## Altitude scaling of the cosmic-ray neutron flux

Let $\Phi(h)$ be the flux of neutrons in a fixed energy band at height $h$ above sea level, counted as neutrons per unit horizontal area and time. The atmospheric depth $X(h)$ is the mass of air per unit horizontal area above height $h$, and $X_0=X(0)$ is its value at sea level. The attenuation length $L$ is the depth over which the flux falls by a factor $e$. It is a mass per area, like $X$.

In an isothermal atmosphere at temperature $T$, with molecular mass $m$ and constant gravitational acceleration $g$, the scale height is

$$H=\frac{k_BT}{mg}.$$

The result to be derived is

$$G(h)\equiv\frac{\Phi(h)}{\Phi(0)}=\exp\!\left[\frac{X_0}{L}\left(1-e^{-h/H}\right)\right].$$

The first derivation combines a given attenuation law with the balance of forces in the air. The second places molecules at random according to the Boltzmann distribution and counts the collisions of a neutron on its way down.

### First derivation: force balance and attenuation law

**Depth and pressure.** Let $\rho(z)$ be the air density and $p(z)$ the pressure at height $z$. A thin horizontal layer at rest is held up by the pressure difference across it, so

$$\frac{dp}{dz}=-\rho g .$$

Integrate from $h$ upward. With $p\to0$ at great height and constant $g$,

$$p(h)=g\int_h^\infty\rho(z)\,dz=g\,X(h).$$

The depth is therefore $X(h)=p(h)/g$, and in particular $X_0=p(0)/g$.

**Pressure and height.** The ideal gas law gives $\rho=mp/(k_BT)$. Inserted in the force balance, it yields

$$\frac{dp}{dz}=-\frac{mg}{k_BT}\,p=-\frac{p}{H}.$$

For constant $T$ the solution is $p(h)=p(0)\,e^{-h/H}$. Division by $g$ gives

$$X(h)=X_0\,e^{-h/H}.$$

**Flux and depth.** The attenuation law is taken as a premise for all depths between $X(h)$ and $X_0$:

$$\Phi=C\,e^{-X/L},$$

with constants $C$ and $L$. The constant $C$ cancels in the ratio of the fluxes at the two heights:

$$\frac{\Phi(h)}{\Phi(0)}=\frac{e^{-X(h)/L}}{e^{-X_0/L}}
=\exp\!\left[\frac{X_0-X(h)}{L}\right].$$

Substituting $X(h)=X_0e^{-h/H}$ gives

$$G(h)=\exp\!\left[\frac{X_0}{L}\left(1-e^{-h/H}\right)\right].$$

The sign follows from the geometry: the station has less air above it than a site at sea level, so $X_0-X(h)>0$ and $G>1$ for $h>0$.

### Second derivation: random molecules and collision counting

**Where a molecule is.** Take a vertical column of horizontal area $A$ that holds $N$ independent molecules of mass $m$ in thermal equilibrium. The potential energy of a molecule at height $z\ge0$ is $mgz$. After integration over its momentum, the Boltzmann distribution gives the probability density

$$f(z)=\frac{e^{-mgz/k_BT}}{\int_0^\infty e^{-mgz'/k_BT}\,dz'}=\frac{1}{H}\,e^{-z/H}.$$

The probability that the molecule lies below height $h$ is

$$q(h)=\int_0^h f(z)\,dz=1-e^{-h/H}.$$

Its horizontal position is uniformly distributed over $A$.

**What a neutron meets.** A neutron at height $h$ moves vertically downward on a line that is independent of the molecular positions. It collides with a molecule if its line passes through that molecule's cross-section $\sigma$. A given molecule therefore lies below $h$ and on the line with probability

$$w=\frac{\sigma}{A}\,q(h).$$

The molecules are independent, so the number $K$ of molecules met below $h$ has the binomial distribution

$$P(K)=\binom{N}{K}w^K(1-w)^{N-K}.$$

**What a collision does.** A collision can remove the neutron from the energy band, leave it there, or release further neutrons into the band. Let each neutron that collides be replaced, on average, by $\nu$ neutrons of the band, with $0\le\nu<1$. Let these continue on the same line, and let $\nu$ and $\sigma$ be the same for every collision. After $K$ collisions the mean number of neutrons is then $\nu^K$.

The average over $K$ follows from the binomial theorem:

$$\sum_{K=0}^{N}\binom{N}{K}(\nu w)^K(1-w)^{N-K}
=\left[1-(1-\nu)w\right]^N .$$

This is the mean number of neutrons that reach sea level for each one that passes height $h$. In the absence of other neutron sources below $h$, it equals $\Phi(0)/\Phi(h)$.

**The wide column.** The total mass per area is $X_0=Nm/A$, so $1/A=X_0/(Nm)$ and

$$(1-\nu)w=\frac{1}{N}\,\frac{(1-\nu)\sigma X_0}{m}\,q(h).$$

Let $A$ and $N$ grow without bound at fixed $X_0$. Since $(1-b/N)^N\to e^{-b}$ for fixed $b$,

$$\frac{\Phi(0)}{\Phi(h)}=\exp\!\left[-\frac{X_0}{L}\,q(h)\right],
\qquad L=\frac{m}{(1-\nu)\sigma}.$$

The mass of air per area between sea level and $h$ is $X_0q(h)$, so this $L$ is the depth over which the flux falls by a factor $e$, as in the definition. Taking the reciprocal and inserting $q(h)=1-e^{-h/H}$ gives

$$G(h)=\exp\!\left[\frac{X_0}{L}\left(1-e^{-h/H}\right)\right].$$

### What each route assumes

Both routes take a flat atmosphere at rest, constant $g$, an ideal gas, and a constant $L$ between the two heights. They differ in the following premises.

| Point | First derivation | Second derivation |
|---|---|---|
| Exponential attenuation | a premise | derived from independent collisions |
| Air column | balance of forces | Boltzmann distribution |
| Uniform temperature | needed from sea level to $h$ | needed in the whole column |
| Composition | constant mean mass $m$ from sea level to $h$ | equal mass $m$ for all molecules |
| Neutron paths | no statement needed | vertical, with successors on the same line |
| Other neutron sources | contained in the given law | absent below $h$ |

The difference in temperature range arises because the first route obtains the air mass above $h$ from the pressure $p(h)$, whatever the temperature there. The second route normalises the distribution over all heights. The difference in composition arises because the Boltzmann factor contains the mass of the individual molecule: species of different mass would have different scale heights.

### The limit of small height

Write $a=X_0/L$ and $u=h/H$. Replacing $1-e^{-u}$ by $u$ gives the simple exponential

$$G_{\rm lin}(h)=e^{au}=\exp\!\left(\frac{X_0h}{LH}\right).$$

Its excess over the full result is the factor

$$\frac{G_{\rm lin}}{G}=\exp\!\left[a\left(u-1+e^{-u}\right)\right],
\qquad u-1+e^{-u}=\int_0^u(1-e^{-s})\,ds .$$

For $s\ge0$ one has $0\le1-e^{-s}\le s$, and hence

$$1\le\frac{G_{\rm lin}}{G}\le e^{au^2/2}.$$

Two conditions must be kept apart. The exponent $au$ has a small relative error if $u\ll1$, that is, $h\ll H$. The flux ratio itself has a small relative error if $au^2/2\ll1$. For large $a$ the second condition is the stricter one. A relative excess of at most $\varepsilon$ is guaranteed for

$$h\le h_\varepsilon=H\sqrt{\frac{2L}{X_0}\ln(1+\varepsilon)} .$$

The local growth rate shows the same curvature:

$$\frac{d\ln G}{dh}=\frac{X_0}{LH}\,e^{-h/H}.$$

Each further metre of height removes less air than the one before, so the logarithm of the flux rises ever more slowly.

### A mountain test station

Consider a test station at 3500 m. The model atmosphere has an assumed temperature of 270 K, an assumed molecular mass of 29 amu and an assumed gravitational acceleration of 9.8 m/s². Its scale height is 7900 m. The sea-level depth is assumed to be 1030 g/cm² and the attenuation length 130 g/cm², so $X_0/L=$ 7.92.

At the station the depth is 661 g/cm², and the flux ratio is $G=$ 17.0. The following table compares it with the simple exponential at two lower heights as well.

| Height (m) | $h/H$ | $G$ | $G_{\rm lin}$ |
|---|---|---|---|
| 500 | 0.0633 | 1.63 | 1.65 |
| 1500 | 0.190 | 3.94 | 4.50 |
| 3500 | 0.443 | 17.0 | 33.5 |

At the station the simple exponential is too large by a factor of 1.96. For $\varepsilon=$ 0.1 the guaranteed range ends at $h_\varepsilon=$ 1230 m, below the station.

The full flux ratio $G$ is compared with the simple exponential $G_{\rm lin}$ as a function of height, with $H=$ 7900 m and $X_0/L=$ 7.92 held fixed. On the logarithmic scale $G_{\rm lin}$ is a straight line, while $G$ bends away below it. The two curves are still close at the marked height $h_\varepsilon$, and their separation grows steadily above it.

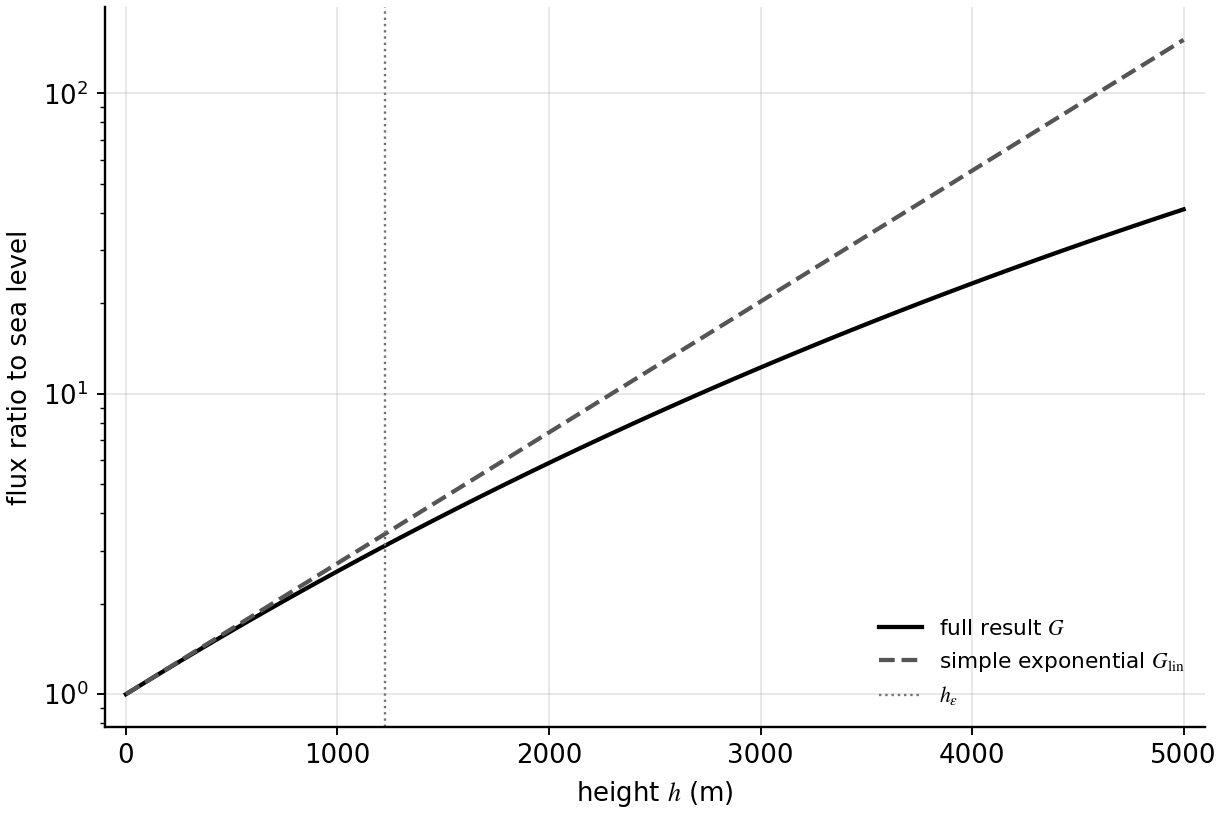

The attenuation length enters through the exponent. If $L$ is multiplied by 1.1, the flux ratio at the station changes from 17.0 to 13.2.

**From flux to soft errors.** Let a memory array have the upset cross-section $S(E)$ for neutrons of energy $E$, zero outside the band. If the neutron spectrum has the same shape at both sites, its magnitude is proportional to $\Phi(h)$. The neutron-induced upset rate, the integral of $S(E)$ times the spectrum, then scales with $G(h)$.

Suppose that the array also has an upset rate $r_b$ that does not depend on height. With the neutron-induced rate $r_n$ at sea level, the total rates at the two sites are

$$r(0)=r_b+r_n,\qquad r(h)=r_b+G(h)\,r_n .$$

Subtraction eliminates $r_b$:

$$r_n=\frac{r(h)-r(0)}{G(h)-1},\qquad r_b=r(0)-r_n .$$

For given model readings of 5 upsets per day at sea level and 50 upsets per day at the station, this yields $r_n=$ 2.80 and $r_b=$ 2.20 upsets per day. The two readings thus separate the neutron-induced part from the constant part, with $G$ supplied by the atmospheric model.